# Optimal proof-test interval of a silane shutoff valve

A gas interlock must close a pneumatic valve when silane leaks. A valve that has lost its ability to close gives no sign of it until it is stroked. Frequent strokes shorten the time for which such a failure stays hidden, but each stroke takes the valve out of service. This page derives the interval that minimises the total unavailable time.

## Premises and conventions

1. **Channel.** The channel is the valve with its actuator and pilot valve. It stands open in service, and it is *unavailable* whenever a trip signal would not close it. Gas detector and logic are outside the model.
2. **Idle time.** Idle means that no wafer is processed. The silane line stays pressurised, so a leak is possible in idle time too, including during a stroke.
3. **Failures.** A working valve in service loses its ability to close at a constant rate $\lambda$. The failure stays undetected until the next stroke test, and nothing else moves the valve or reveals its state.
4. **Test.** A test lasts a fixed time $d$. The trip signal is disconnected throughout, and all of $d$ counts as unavailable.
5. **Restoration.** The test finds every failure and causes none. Before a repair the silane is isolated upstream and the line is emptied. Each service period starts with a working valve.
6. **Clock.** Time is counted while the line holds silane, so repairs stop the clock.

The interval $T$ runs from the end of one test to the start of the next. One cycle therefore lasts $T+d$. The mean unavailability $U$ is the long-run fraction of clock time during which the channel is unavailable. A leak at a uniformly random clock time, independent of the valve's state, meets an unavailable channel with probability $U$.

## Step 1: unavailability of one cycle

At time $t$ after a test, the valve has failed with probability $1-e^{-\lambda t}$. The expected hidden downtime in one service period is the integral of this probability:

$$
\int_0^T\left(1-e^{-\lambda t}\right)dt = T-\frac{1-e^{-\lambda T}}{\lambda}.
$$

The test adds $d$. The cycles are independent and statistically identical, so by the law of large numbers the long-run fraction is the expected downtime per cycle divided by the cycle length:

$$
U(T)=\frac{T-(1-e^{-\lambda T})/\lambda+d}{T+d}
=1-\frac{1-e^{-\lambda T}}{\lambda(T+d)}.
$$

This expression follows from the premises without any approximation.

## Step 2: the form for short intervals and short tests

Set $x=\lambda T$ and $s=d/T$, and let $q$ be the mean unavailability within the service period alone:

$$
q=1-\frac{1-e^{-x}}{x},\qquad U=\frac{q+s}{1+s}.
$$

For $x>0$ the Taylor polynomials of the exponential enclose it:

$$
1-x+\frac{x^2}{2}-\frac{x^3}{6}\le e^{-x}\le 1-x+\frac{x^2}{2}.
$$

Inserting these bounds in $q$ gives

$$
\frac{x}{2}-\frac{x^2}{6}\le q\le\frac{x}{2}.
$$

Now define the approximate unavailability

$$
U_0(T)=\frac{x}{2}+s=\frac{\lambda T}{2}+\frac{d}{T}.
$$

Its difference from $U$ splits into two non-negative parts:

$$
U_0-U=\left(\frac{x}{2}-q\right)+\frac{s(q+s)}{1+s}.
$$

The first part is at most $x^2/6$, and the second is at most $sU_0$. Since $U_0\ge x/2$, we also have $x^2/6\le (x/3)U_0$. Hence

$$
0\le\frac{U_0-U}{U_0}\le\frac{\lambda T}{3}+\frac{d}{T}.
$$

The relative error of $U_0$ thus vanishes when $\lambda T$ and $d/T$ both tend to zero. The first term of $U_0$ is the hidden downtime: a failure that occurs within a short interval stays hidden for $T/2$ on average. The second term is the test downtime.

## Step 3: the minimum

Completing the square gives

$$
\frac{\lambda T}{2}+\frac{d}{T}
=\sqrt{2\lambda d}+\left(\sqrt{\frac{\lambda T}{2}}-\sqrt{\frac{d}{T}}\right)^2 .
$$

The first term on the right does not depend on $T$, and the square is never negative. The minimum is reached when the square vanishes, that is, when $\lambda T/2=d/T$. Therefore

$$
\boxed{T_0=\sqrt{\frac{2d}{\lambda}},\qquad U_0(T_0)=\sqrt{2\lambda d}.}
$$

At this interval, hidden failures and tests contribute equally to $U_0$. The two small quantities become

$$
\lambda T_0=\sqrt{2\lambda d},\qquad \frac{d}{T_0}=\sqrt{\frac{\lambda d}{2}},
$$

so both conditions of Step 2 are met at the optimum when $\lambda d\ll1$.

## Step 4: check against the full expression

A small error in $U_0$ does not by itself show that its minimum lies near that of $U$. We therefore minimise $U$ directly. With $\delta=\lambda d$,

$$
\frac{dU}{dx}=\frac{e^{-x}\left(e^x-1-x-\delta\right)}{(x+\delta)^2}.
$$

The function $e^x-1-x$ rises strictly from zero to infinity for $x>0$. The derivative therefore changes sign once, from negative to positive, and $U$ has a single minimum at the root $x_m$ of

$$
e^{x_m}-1-x_m=\delta .
$$

At the root, $x_m+\delta=e^{x_m}-1$. Substitution in $U$ gives

$$
U_{\min}=1-\frac{1-e^{-x_m}}{e^{x_m}-1}=1-e^{-x_m}.
$$

To expand the root for small $\delta$, put $a=\sqrt{2\delta}$. The root condition then reads

$$
a=\sqrt{2(e^{x_m}-1-x_m)}=x_m+\frac{x_m^2}{6}+O(x_m^3).
$$

Inverting this series gives $x_m=a-a^2/6+O(a^3)$. With $U_{\min}=x_m-x_m^2/2+O(x_m^3)$ we obtain

$$
\lambda T_m=\sqrt{2\delta}-\frac{\delta}{3}+O(\delta^{3/2}),\qquad
U_{\min}=\sqrt{2\delta}-\frac{4\delta}{3}+O(\delta^{3/2}),
$$

where $T_m=x_m/\lambda$. The leading terms are the boxed results, which confirms both the interval and the minimum.

## Step 5: fitting the test into idle time

Idle windows need not coincide with $T_0$. For an interval $T=rT_0$, each of the two equal contributions to $U_0$ is scaled, one by $r$ and the other by $1/r$:

$$
\frac{U_0(rT_0)}{U_0(T_0)}=\frac12\left(r+\frac1r\right).
$$

Doubling or halving the interval raises $U_0$ by a factor of 5/4. The ratio has zero slope at $r=1$, so a small shift changes $U_0$ in second order.

Premise 2 matters here. If the line were emptied of silane before each stroke, the clock would stop during the test and $d$ would drop out. What remains is

$$
q=1-\int_0^1 e^{-\lambda Tu}\,du,
$$

which increases with $T$. Then every shortening of the interval would lower the unavailability, and there would be no optimum at a finite interval. The time $d$ in the boxed formula is thus the time out of service *with silane in the line*, not the working time of the technician.

## Numerical illustration

Consider a model silane valve with an assumed undetected failure rate of 2 × 10⁻⁶ per hour and an assumed out-of-service time of 30 minutes per stroke. The line stays pressurised during the stroke. The boxed formulas give

- an optimal interval $T_0$ of 707.1 h, or 29.5 days;
- a minimum unavailability $U_0(T_0)$ of 0.001414.

The root condition of Step 4 gives 706.9 h and 0.001413 for the same inputs.

Step 3 balances the two contributions to $U_0$, which are plotted here against the interval $T$ together with the full $U$ of Step 1, for $\lambda$ fixed at 2 × 10⁻⁶ per hour and $d$ at 30 minutes. The contributions cross at $T_0$, and the full curve has its shallow minimum close to this interval. It rises more steeply towards short intervals than towards long ones.

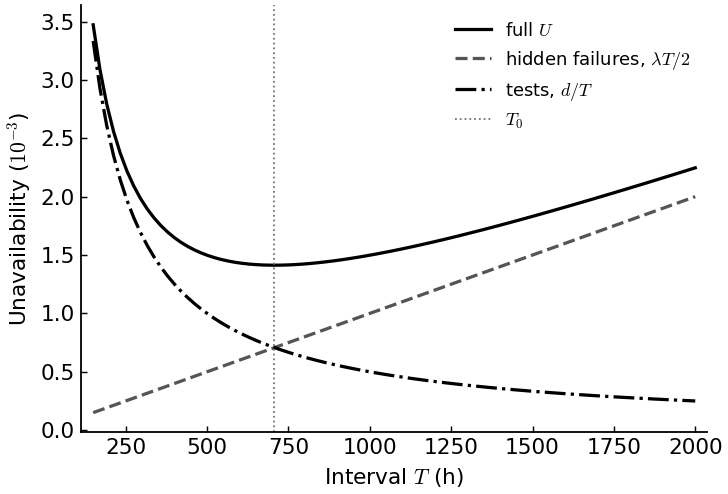

Now let idle windows start every 7 days on the clock. A stroke at the start of every $n$-th window has a cycle of $n$ window spacings $w$, so $T=nw-d$. The full expression of Step 1 gives:

| Stroke in every $n$-th window | $T$ in h | $U$ |
|---|---|---|
| $n=3$ | 503.5 | 0.001495 |
| $n=4$ | 671.5 | 0.001415 |
| $n=5$ | 839.5 | 0.001434 |

The value at $n=4$ is lower than both neighbours. Since $U$ first falls and then rises with $T$, no other $n$ does better. **The model valve should be stroked in every fourth idle window.** Its mean unavailability is then 0.13 % above the minimum for a freely chosen interval, and a leak at a random clock time finds the valve unable to respond with probability 0.00141.